\section*{Premises and conventions}

I want the rate at which thermal noise reverses a perpendicular free layer while a current below the switching threshold pushes on it, with the prefactor as well as the exponent. I use SI units and work from five premises.

\begin{enumerate}
\item The free layer is a single domain of volume $V$ and saturation magnetization $M_s$. Its state is the unit vector $\mathbf m=(x,y,z)$ along the magnetization, and $\mathbf e_z$ is the film normal. The stored state is the one near $z=+1$.

\item The magnetic energy is axially symmetric, $E=-\tfrac12 M_sVB_kz^2$, with $B_k=\mu_0H_k>0$. The effective anisotropy field $H_k$ includes the demagnetizing contribution, and there is no applied field. The field acting on the magnetization is then $-(M_sV)^{-1}\partial E/\partial\mathbf m=B_kz\,\mathbf e_z$.

\item The damping has the Gilbert form with a constant $\alpha>0$. The gyromagnetic ratio $\gamma$ is taken positive, in radians per second and tesla.

\item A constant current $I$, spin-polarized along the easy axis, exerts a damping-like torque whose amplitude in field units is $a=\hbar\eta I/(2qM_sV)$. Here $q$ is the elementary charge, and the efficiency $\eta>0$ is independent of angle and current. There is no field-like torque. I count $I$ as positive when it destabilizes the stored state.

\item The bath at the fixed temperature $T$ acts through a Gaussian field $\mathbf b(t)$ of zero mean, with
\begin{equation}
\langle b_j(t)\,b_k(t')\rangle=2Q\,\delta_{jk}\,\delta(t-t'),
\label{eq:noise}
\end{equation}
read in the Stratonovich sense. The strength $Q$ is independent of the current and is such that the Boltzmann distribution is stationary at $I=0$.
\end{enumerate}

I define the thermal stability factor, the reduced current and a relaxation rate by
\begin{equation}
\Delta=\frac{M_sVB_k}{2k_BT},\qquad
i=\frac{a}{\alpha B_k},\qquad
\nu=\frac{\alpha\gamma B_k}{1+\alpha^2},
\label{eq:defs}
\end{equation}
and I restrict the current to $0\le i<1$. The further condition that the barrier be high enters when I evaluate the integrals for the rate.

\section*{Motion without noise}

With these torques the Landau--Lifshitz--Gilbert equation reads
\begin{equation}
\begin{aligned}
\dot{\mathbf m}&=\mathbf N+\alpha\,\mathbf m\times\dot{\mathbf m},\\
\mathbf N&=-\gamma\,\mathbf m\times(B_kz\,\mathbf e_z+\mathbf b)
+\gamma a\,\mathbf m\times(\mathbf m\times\mathbf e_z).
\end{aligned}
\label{eq:llg}
\end{equation}
Every term on the right is perpendicular to $\mathbf m$, so the length of $\mathbf m$ is conserved. The $z$ component of $\mathbf m\times(\mathbf m\times\mathbf e_z)$ is $z^2-1$, so a positive $a$ lowers $z$, in agreement with my sign convention for the current.

To solve for $\dot{\mathbf m}$ I take the cross product of $\mathbf m$ with the first line. Since $\mathbf m\cdot\dot{\mathbf m}=0$, this gives $\mathbf m\times\dot{\mathbf m}=\mathbf m\times\mathbf N-\alpha\dot{\mathbf m}$. Substituting back, I get
\begin{equation}
(1+\alpha^2)\,\dot{\mathbf m}=\mathbf N+\alpha\,\mathbf m\times\mathbf N .
\label{eq:ll}
\end{equation}
I call $\mathbf v$ the part of $\dot{\mathbf m}$ that is free of $\mathbf b$. With the identity $\mathbf m\times[\mathbf m\times(\mathbf m\times\mathbf e_z)]=-\mathbf m\times\mathbf e_z$ it becomes
\begin{equation}
\mathbf v=-\frac{\gamma}{1+\alpha^2}\Big[(B_kz+\alpha a)\,\mathbf m\times\mathbf e_z
+(\alpha B_kz-a)\,\mathbf m\times(\mathbf m\times\mathbf e_z)\Big].
\label{eq:v}
\end{equation}
The first term is a precession about the axis and has no $z$ component. The second gives
\begin{equation}
v_z=\nu\,(1-z^2)(z-i).
\label{eq:vz}
\end{equation}

The drift vanishes at $z=\pm1$ and at $z=i$. Linearizing Eq.~\eqref{eq:vz}, I find that a small deviation of $z$ from $+1$ decays at the rate $2\nu(1-i)$, a deviation from $-1$ decays at the rate $2\nu(1+i)$, and a deviation from $i$ grows at the rate $\nu(1-i^2)$. For $0\le i<1$ both poles are therefore stable, and the circle $z=i$ separates their basins. The stored state loses its stability at $i=1$, so that $i=I/I_c$ with the critical current
\begin{equation}
I_c=\frac{2q\alpha M_sVB_k}{\hbar\eta}=\frac{4q\alpha\,\Delta\,k_BT}{\hbar\eta}.
\label{eq:ic}
\end{equation}

\section*{Reduction to a diffusion in one variable}

Restoring the thermal field in Eq.~\eqref{eq:ll}, I have
\begin{equation}
\dot{\mathbf m}=\mathbf v-\frac{\gamma}{1+\alpha^2}\sum_k\mathbf G_k\,b_k,\qquad
\mathbf G_k=\mathbf m\times\mathbf e_k+\alpha\,\mathbf m\times(\mathbf m\times\mathbf e_k).
\label{eq:sde}
\end{equation}
On the unit sphere the three vector fields have the components
\begin{equation}
\begin{aligned}
\mathbf G_x&=\big(\alpha(x^2-1),\;z+\alpha xy,\;-y+\alpha xz\big),\\
\mathbf G_y&=\big(-z+\alpha xy,\;\alpha(y^2-1),\;x+\alpha yz\big),\\
\mathbf G_z&=\big(y+\alpha xz,\;-x+\alpha yz,\;\alpha(z^2-1)\big).
\end{aligned}
\label{eq:G}
\end{equation}
For a Stratonovich equation with the noise of Eq.~\eqref{eq:noise}, the mean of a smooth function $f(\mathbf m)$ obeys $d\langle f\rangle/dt=\langle Lf\rangle$, with the generator
\begin{equation}
L=\mathbf v\cdot\nabla+\frac{Q\gamma^2}{(1+\alpha^2)^2}\sum_k(\mathbf G_k\cdot\nabla)^2 .
\label{eq:gen}
\end{equation}
The $\mathbf G_k$ are tangent to the sphere, so the derivatives along them do not depend on how I continue the expressions in Eq.~\eqref{eq:G} away from it.

I apply $L$ to a function of $z$ and write $\zeta_k$ for the $z$ component of $\mathbf G_k$. The chain rule gives $(\mathbf G_k\cdot\nabla)^2f=\zeta_k^2f''+(\mathbf G_k\cdot\nabla\zeta_k)f'$, so I need two sums. In the first the terms linear in $\alpha$ cancel, and with $x^2+y^2=1-z^2$ I obtain
\begin{equation}
\sum_k\zeta_k^2=(x^2+y^2)(1+\alpha^2z^2)+\alpha^2(1-z^2)^2=(1+\alpha^2)(1-z^2).
\label{eq:sum1}
\end{equation}
The three terms of the second sum are
\begin{equation}
\begin{aligned}
\mathbf G_x\cdot\nabla\zeta_x&=-z-2\alpha xy+\alpha^2z(2x^2-1),\\
\mathbf G_y\cdot\nabla\zeta_y&=-z+2\alpha xy+\alpha^2z(2y^2-1),\\
\mathbf G_z\cdot\nabla\zeta_z&=2\alpha^2z(z^2-1),
\end{aligned}
\label{eq:sum2}
\end{equation}
and on the sphere they add up to $-2(1+\alpha^2)z$. Since $(1-z^2)f''-2zf'$ is the derivative of $(1-z^2)f'$, the generator becomes
\begin{equation}
Lf=\nu(1-z^2)(z-i)f'+D\,\big[(1-z^2)f'\big]',\qquad
D=\frac{Q\gamma^2}{1+\alpha^2}.
\label{eq:Lz}
\end{equation}
The azimuth has dropped out of the coefficients. Hence $z(t)$ is a Markov diffusion by itself, and I have reached this conclusion without averaging over the precession or expanding in $\alpha$.

\section*{Noise strength and effective barrier}

Let $\rho(z,t)$ be the probability density of $z$. I insert Eq.~\eqref{eq:Lz} into $d\langle f\rangle/dt=\langle Lf\rangle$ and integrate by parts. The boundary terms vanish with $1-z^2$, and what remains is the Fokker--Planck equation
\begin{equation}
\frac{\partial\rho}{\partial t}=-\frac{\partial j}{\partial z},\qquad
j=(1-z^2)\Big[\nu(z-i)\rho-D\,\frac{\partial\rho}{\partial z}\Big].
\label{eq:fp}
\end{equation}
In a stationary state the flux $j$ is constant, and because it vanishes at the poles it vanishes throughout. At $i=0$ this gives $\rho\propto\exp[\nu z^2/(2D)]$. The area element of the sphere is $dz$ times the element of azimuth, so the Boltzmann density of $z$ is proportional to $\exp(-E/k_BT)=\exp(\Delta z^2)$ with no further Jacobian. The fifth premise makes the two densities equal, which fixes
\begin{equation}
D=\frac{\nu}{2\Delta},\qquad Q=\frac{\alpha k_BT}{\gamma M_sV}.
\label{eq:fdt}
\end{equation}

By the same premise these values hold when the current flows. The condition $j=0$ then gives a stationary density proportional to
\begin{equation}
w(z)=\exp\big[\Delta(z-i)^2\big].
\label{eq:w}
\end{equation}
I can thus regard $-\Delta(z-i)^2$ as an effective potential in units of $k_BT$. It has its minima at the poles and its maximum at $z=i$, and the barrier seen from the stored state is
\begin{equation}
\sigma=\Delta(1-i)^2 .
\label{eq:sigma}
\end{equation}
Using $w'=2\Delta(z-i)w$, I put the generator and the Fokker--Planck equation into the forms
\begin{equation}
Lf=\frac{\nu}{2\Delta\,w}\big[(1-z^2)\,w\,f'\big]',\qquad
\frac{\partial\rho}{\partial t}=w\,L\Big(\frac{\rho}{w}\Big).
\label{eq:sl}
\end{equation}

\section*{Definition of the escape rate}

I count the layer as reversed when $z$ first reaches a threshold $z_b$ inside the opposite basin. I choose a fixed number $\beta$ with $0<\beta<1$ and place the threshold, together with an auxiliary point $z_c$ in the starting basin, symmetrically about the barrier top:
\begin{equation}
z_b=i-\beta(1-i),\qquad z_c=i+\beta(1-i).
\label{eq:zb}
\end{equation}
Both points lie strictly between the poles for $0\le i<1$. The density of layers that have not yet reversed obeys Eq.~\eqref{eq:sl} on $z_b<z<1$, vanishes at $z_b$ and is bounded at $z=1$.

Separating the time as $\rho=w\,\phi(z)\,e^{-\Gamma t}$ leads to
\begin{equation}
L\phi=-\Gamma\phi,\qquad \phi(z_b)=0,\qquad \phi\ \text{bounded at}\ z=1.
\label{eq:eig}
\end{equation}
This is a Sturm--Liouville problem with weight $w$, a regular end point at $z_b$ and an end point of Legendre type at $z=1$. Its spectrum is discrete, and the eigenfunction of the lowest eigenvalue has no interior zero. From here on $\Gamma$ denotes that lowest eigenvalue and $\phi$ its eigenfunction, taken positive. Multiplying Eq.~\eqref{eq:eig} by $w\phi$ and integrating by parts gives
\begin{equation}
\Gamma\int_{z_b}^1w\phi^2\,dz=\frac{\nu}{2\Delta}\int_{z_b}^1(1-z^2)\,w\,\phi'^2\,dz ,
\label{eq:pos}
\end{equation}
so $\Gamma$ is positive.

The normalized density $p=w\phi/\!\int w\phi\,dz$ is the quasi-stationary density. An ensemble prepared in it keeps its shape and survives with probability $e^{-\Gamma t}$ at every $t\ge0$. Any other initial density has a positive overlap with $\phi$, and its surviving part tends to the shape $p$ because the higher modes decay faster. I therefore take $\Gamma$ as the escape rate.

\section*{Two bounds on the rate}

I can enclose $\Gamma$ without knowing $\phi$. For a bounded function $f$, let $u=\mathcal Gf$ be the solution of $Lu=-f$ with the boundary conditions of Eq.~\eqref{eq:eig}. I integrate the first of Eqs.~\eqref{eq:sl} from $z$ to $1$. The quantity $(1-z^2)wu'$ has to vanish at $z=1$, since otherwise $u$ would diverge logarithmically there, and so
\begin{equation}
(1-z^2)\,w(z)\,u'(z)=\frac{2\Delta}{\nu}\int_z^1w(z_2)f(z_2)\,dz_2 .
\label{eq:first}
\end{equation}
A second integration, starting from $u(z_b)=0$, gives
\begin{equation}
(\mathcal Gf)(z)=\frac{2\Delta}{\nu}\int_{z_b}^z\frac{dz_1}{(1-z_1^2)\,w(z_1)}
\int_{z_1}^1w(z_2)f(z_2)\,dz_2 .
\label{eq:green}
\end{equation}
The kernel is positive, so $f\ge0$ implies $\mathcal Gf\ge0$.

Next I multiply $Lu=-f$ by $p$ and integrate by parts twice, which moves $L$ onto $\phi$. The boundary terms vanish at $z_b$ because $u$ and $\phi$ do, and at $z=1$ because of the factor $1-z^2$. With Eq.~\eqref{eq:eig} the result is
\begin{equation}
\int_{z_b}^1p\,f\,dz=\Gamma\int_{z_b}^1p\,\mathcal Gf\,dz .
\label{eq:ident}
\end{equation}
I use this identity with two choices of $f$.

The first choice is $f=1$. The function $\mathcal G1$ is the mean first-passage time to the threshold, and by Eq.~\eqref{eq:green} it increases with the starting point $z$. Its largest value is
\begin{equation}
\tau_+=\frac{2\Delta}{\nu}\int_{z_b}^1\frac{dz_1}{(1-z_1^2)\,w(z_1)}\int_{z_1}^1w(z_2)\,dz_2 ,
\label{eq:tplus}
\end{equation}
and Eq.~\eqref{eq:ident} gives $1\le\Gamma\tau_+$.

The second choice is the function $\chi$ that equals one for $z\ge z_c$ and zero below. For $z\ge z_c$ I lower $\mathcal G\chi$ by stopping the outer integral at $z_c$. The inner integral then runs from $z_c$ to $1$ for each $z_1$, and the double integral factorizes into
\begin{equation}
\tau_-=\frac{2\Delta}{\nu}\int_{z_b}^{z_c}\frac{dz_1}{(1-z_1^2)\,w(z_1)}\int_{z_c}^1w(z_2)\,dz_2 .
\label{eq:tminus}
\end{equation}
Below $z_c$ I still have $\mathcal G\chi\ge0$, so $\mathcal G\chi\ge\tau_-\chi$ on the whole interval. Inserting this in Eq.~\eqref{eq:ident} and dividing by the positive number $\int p\chi\,dz$, I get $1\ge\Gamma\tau_-$. Together the two inequalities read
\begin{equation}
\tau_-\le\frac1\Gamma\le\tau_+ ,
\label{eq:bracket}
\end{equation}
and they hold for any barrier height.

\section*{Evaluation for a high barrier}

To find the parameter that controls the expansion, I measure the distance from the barrier top in units of the distance to the starting pole:
\begin{equation}
s=\frac{z-i}{1-i},\qquad r=\frac{1-i}{1+i},\qquad 0<r\le1 .
\label{eq:scale}
\end{equation}
The points $z_b$, $i$, $z_c$ and $1$ become $s=-\beta$, $0$, $\beta$ and $1$. The weight becomes $w=e^{\sigma s^2}$, and $1-z^2=(1-i^2)(1-s)(1+rs)$. The two differentials supply a factor $(1-i)^2$, which combines with $1/(1-i^2)$ to give $r$. With the abbreviations
\begin{equation}
h(s)=\frac1{(1-s)(1+rs)},\qquad W(s)=\int_s^1e^{\sigma s'^2}\,ds',
\label{eq:hW}
\end{equation}
\begin{equation}
A=\int_{-\beta}^{\beta}e^{-\sigma s^2}h(s)\,ds,\qquad
J=\int_{-\beta}^{1}e^{-\sigma s^2}h(s)\,W(s)\,ds,
\label{eq:AJ}
\end{equation}
the bounds are
\begin{equation}
\tau_-=\frac{2\Delta r}{\nu}\,A\,W(\beta),\qquad \tau_+=\frac{2\Delta r}{\nu}\,J .
\label{eq:taus}
\end{equation}
The exponents contain $\Delta$ and $i$ through $\sigma$, so I now add the premise $\sigma\gg1$, at fixed $\beta$.

\paragraph{The well integral.}
In $W(\beta)$ I substitute $\xi=1-s'^2$ and expand $(1-\xi)^{-1/2}=1+\xi/2+O(\xi^2)$. Watson's lemma allows integration term by term and gives
\begin{equation}
W(\beta)=\frac{e^{\sigma}}{2}\int_0^{1-\beta^2}\frac{e^{-\sigma\xi}}{\sqrt{1-\xi}}\,d\xi
=\frac{e^{\sigma}}{2\sigma}\Big[1+\frac1{2\sigma}+O(\sigma^{-2})\Big].
\label{eq:Wexp}
\end{equation}

\paragraph{The barrier integral.}
Multiplying the geometric series of the two factors of $h$, I find
\begin{equation}
h(s)=1+(1-r)s+(1-r+r^2)s^2+\dots
\label{eq:hexp}
\end{equation}
The coefficient of $s^n$ is $\sum_{k=0}^n(-r)^k$, which lies between $0$ and $1$ for the allowed $r$. Odd powers drop out of $A$ by symmetry, and the even powers beyond $s^2$ sum to at most $s^4/(1-\beta^2)$ on the interval. Extending the Gaussian integrals to the whole line changes them by terms of order $e^{-\sigma\beta^2}$. The normalized Gaussian has second moment $1/(2\sigma)$ and fourth moment $3/(4\sigma^2)$, so
\begin{equation}
A=\sqrt{\frac{\pi}{\sigma}}\,\Big[1+\frac{1-r+r^2}{2\sigma}+O(\sigma^{-2})\Big],
\label{eq:Aexp}
\end{equation}
with a remainder that is uniform in $r$.

\paragraph{The gap between the bounds.}
I split the integral $J$ at $s=\beta$. For $|s|\le\beta$ the difference $W(s)-W(\beta)$ is an integral over a length of at most $2\beta$ with an integrand of at most $e^{\sigma\beta^2}$. This part of $J$ therefore exceeds $AW(\beta)$ by at most $2\beta e^{\sigma\beta^2}A$. For $s\ge\beta$ I use $W(s)\le(1-s)e^{\sigma}$, which cancels the pole of $h$ at $s=1$, together with $1+rs\ge1$. The integrand is then at most $e^{\sigma(1-\beta^2)}$ on an interval shorter than one. Adding the two parts and dividing by $AW(\beta)$, I obtain
\begin{equation}
1\le\frac{\tau_+}{\tau_-}\le1+\varepsilon,\qquad
\varepsilon=\frac{2\beta\,e^{\sigma\beta^2}}{W(\beta)}+\frac{e^{\sigma(1-\beta^2)}}{A\,W(\beta)} .
\label{eq:gap}
\end{equation}
By Eqs.~\eqref{eq:Wexp} and \eqref{eq:Aexp}, the first term of $\varepsilon$ is of order $\sigma e^{-\sigma(1-\beta^2)}$ and the second of order $\sigma^{3/2}e^{-\sigma\beta^2}$. Both fall faster than any power of $1/\sigma$, so $1/\Gamma$ has the same expansion in $1/\sigma$ as $\tau_-$.

\section*{The rate with its prefactor}

I insert Eqs.~\eqref{eq:Wexp} and \eqref{eq:Aexp} into Eq.~\eqref{eq:taus} and collect the terms of order $1/\sigma$:
\begin{equation}
\frac1\Gamma=\frac{\sqrt\pi\,\Delta\,r}{\nu\,\sigma^{3/2}}\,e^{\sigma}
\Big[1+\frac{C}{\sigma}+O(\sigma^{-2})\Big],
\label{eq:inv}
\end{equation}
\begin{equation}
C=1-\frac{r(1-r)}2=1-\frac{i(1-i)}{(1+i)^2}.
\label{eq:C}
\end{equation}
Since $\sigma^{3/2}=\Delta^{3/2}(1-i)^3$, the combination $\sigma^{3/2}/(\Delta r)$ equals $\sqrt\Delta\,(1-i)^2(1+i)$. Inverting Eq.~\eqref{eq:inv} and restoring $\nu$ from Eq.~\eqref{eq:defs}, I arrive at $\Gamma=\Gamma_K\,[1-C/\sigma+O(\sigma^{-2})]$ with the Kramers rate
\begin{equation}
\boxed{\;\Gamma_K=\frac{\alpha\gamma\mu_0H_k}{1+\alpha^2}\,\sqrt{\frac{\Delta}{\pi}}\,
(1-i)^2(1+i)\,\exp\big[-\Delta(1-i)^2\big]\;}
\label{eq:result}
\end{equation}
It holds under the five premises for $0\le i<1$ and $\Delta(1-i)^2\gg1$. Because $0\le r(1-r)\le1/4$, the coefficient $C$ lies between $7/8$ and $1$. The leading relative error is thus set by $1/\sigma$ over the whole range of currents, and a large $\Delta$ by itself does not make it small as $i$ approaches $1$.

I can read the origin of the current dependence of the prefactor from Eq.~\eqref{eq:tminus}. One factor $1-i$ comes from the slope $2\Delta(1-i)$ of the effective potential at the pole, which sets the width of the well in $z$. The remaining factor $1-i^2$ comes from the diffusion coefficient $D(1-z^2)$ at the barrier top. The Gaussian integral across the top has the width $\sqrt{\pi/\Delta}$ in $z$ and does not depend on the current.

\section*{The role of the threshold}

The parameter $\beta$ appears in neither $\Gamma_K$ nor $C$. To see that arrival at the threshold amounts to a reversal, I compute the probability $\Pi$ that a path starting at $s_0$ reaches a point $s_2>s_0$ before a point $s_1<s_0$. As a function of the starting point it solves $L\Pi=0$, with the values zero at $s_1$ and one at $s_2$. By Eq.~\eqref{eq:sl} its derivative is proportional to $e^{-\sigma s^2}h(s)$, so
\begin{equation}
\Pi=\frac{\int_{s_1}^{s_0}e^{-\sigma s^2}h(s)\,ds}{\int_{s_1}^{s_2}e^{-\sigma s^2}h(s)\,ds}.
\label{eq:split}
\end{equation}
I take $s_0=-\beta$, $s_2=0$ and a fixed $s_1$ between $-1$ and $-\beta$. The probability of climbing back from the threshold to the top before descending further is then $O(e^{-\sigma\beta^2})$.

For a start at the top itself, with $s_0=0$, $s_1=-\beta$ and $s_2=\beta$, the probability tends to $1/2$ as $\sigma$ grows. Correspondingly, moving the absorbing point to $z=i$ replaces the lower limit of $A$ by zero, which halves $A$ at leading order. The rate of first arrival at the barrier top is therefore $2\Gamma_K$ at that order, while Eq.~\eqref{eq:result} is the one-way rate of reversal.

\section*{Read disturb}

For a layer that starts in the quasi-stationary density, a current pulse of duration $t_p$ causes a reversal with probability
\begin{equation}
P=1-e^{-\Gamma t_p},\qquad
\Gamma t_p-\tfrac12(\Gamma t_p)^2\le P\le\Gamma t_p .
\label{eq:P}
\end{equation}
For a read current of the destabilizing sign this is the read-disturb probability. A path that starts at the pole has to pass through every lower value of $z$ on its way to the threshold. By the strong Markov property it is then no more likely to arrive within $t_p$ than a path from any other starting point, so Eq.~\eqref{eq:P} is an upper bound for a start at $z=1$.

Equation~\eqref{eq:result} gives the enhancement over the zero-current rate and the sensitivity to the current as
\begin{equation}
\frac{\Gamma_K(i)}{\Gamma_K(0)}=(1-i)^2(1+i)\,e^{\Delta i(2-i)},\qquad
\frac{d\ln\Gamma_K}{di}=\frac{2(\sigma-1)}{1-i}+\frac1{1+i}.
\label{eq:sens}
\end{equation}
The derivative is positive for $\sigma>1$, so within the range of the result a limit on the disturb probability sets an upper limit on the read current. If I raise $H_k$ and reduce $M_sV$ so as to keep $\Delta$ fixed, at the same $\alpha$, $\gamma$, $\eta$ and $T$, the critical current of Eq.~\eqref{eq:ic} stays the same, while the escape rate at a given current grows in proportion to $H_k$.

\section*{Numerical illustration: a model Mn--Ga free layer}

I take a model of a Mn--Ga free layer specified by $\mu_0H_k=5\,\mathrm T$, read at $i=0.2$ and $T=300\,\mathrm K$ with pulses of $t_p=10\,\mathrm{ns}$. The remaining parameters are assumed: a disc of diameter $15\,\mathrm{nm}$ and thickness $3\,\mathrm{nm}$, a magnetization $M_s=200\,\mathrm{kA/m}$, a damping $\alpha=0.03$, an efficiency $\eta=0.6$, and $\gamma=g\mu_B/\hbar$ with $g=2$ and $\mu_B$ the Bohr magneton. The numbers that follow belong to this model and are not properties of the alloy.

The volume is $V=530\,\mathrm{nm^3}$, and Eq.~\eqref{eq:defs} gives $\Delta=64.0$ and $\nu=2.64 \times 10^{10}\,\mathrm{s^{-1}}$. The critical current is $I_c=80.5\,\mu\mathrm A$, so the read current is $16.1\,\mu\mathrm A$. It lowers the barrier to $\sigma=41.0$, which meets the high-barrier premise. The prefactor in Eq.~\eqref{eq:result} is $9.14 \times 10^{10}\,\mathrm{s^{-1}}$ and the exponential is $1.63 \times 10^{-18}$, so that
\begin{equation}
\Gamma_K=1.49 \times 10^{-7}\,\mathrm{s^{-1}}.
\label{eq:num}
\end{equation}

To measure the error of the asymptotic form I choose $\beta=2/3$, which puts the threshold at $z_b=-0.333$, and evaluate $A$ and $W(\beta)$ by quadrature. This gives $1/\tau_-=1.46 \times 10^{-7}\,\mathrm{s^{-1}}$, and by Eqs.~\eqref{eq:bracket} and \eqref{eq:gap} the eigenvalue $\Gamma$ agrees with that value to within the fraction $\varepsilon=3.6 \times 10^{-6}$. The Kramers rate lies above it by $2.26$ percent. The first correction $C/\sigma$, with $C=0.889$, accounts for $2.17$ percent, and the remaining relative difference is less than $2/\sigma^2$.

Without current the rate is $\Gamma_K(0)=1.91 \times 10^{-17}\,\mathrm{s^{-1}}$, so the read current multiplies it by $7.78 \times 10^{9}$. With $\Gamma_K$ in Eq.~\eqref{eq:P}, the disturb probability per read is $P=1.49 \times 10^{-15}$. If I allow a probability of $1 \times 10^{-12}$ per read, solving $\Gamma_Kt_p=P$ for the current gives $i=0.268$, where the barrier is still $\sigma=34.3$. The read current of the model layer may then be as large as $21.6\,\mu\mathrm A$.

The disturb probability climbs by many orders of magnitude with the current, and the warmer the layer, the smaller the current at which it crosses the allowed value. The figure shows $P\simeq\Gamma_Kt_p$ against $i$ for pulses of $10\,\mathrm{ns}$, at $T=300\,\mathrm K$, where the crossing lies at $i=0.268$, and at $50\,\mathrm K$ above and below that temperature. I hold all other parameters of the model layer fixed, so the three curves share the critical current $I_c=80.5\,\mu\mathrm A$ and differ only through $\Delta\propto1/T$.

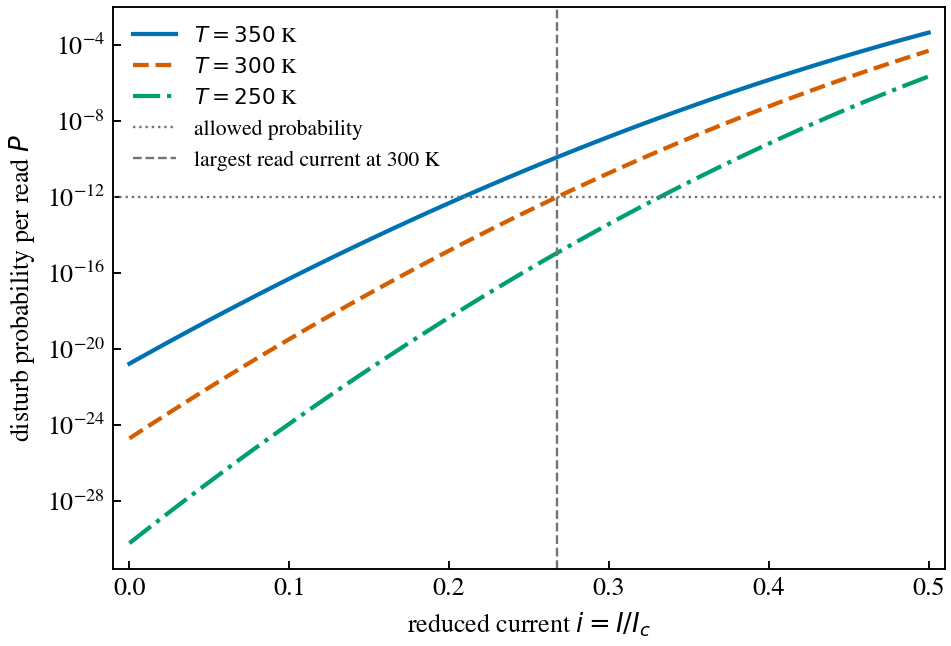

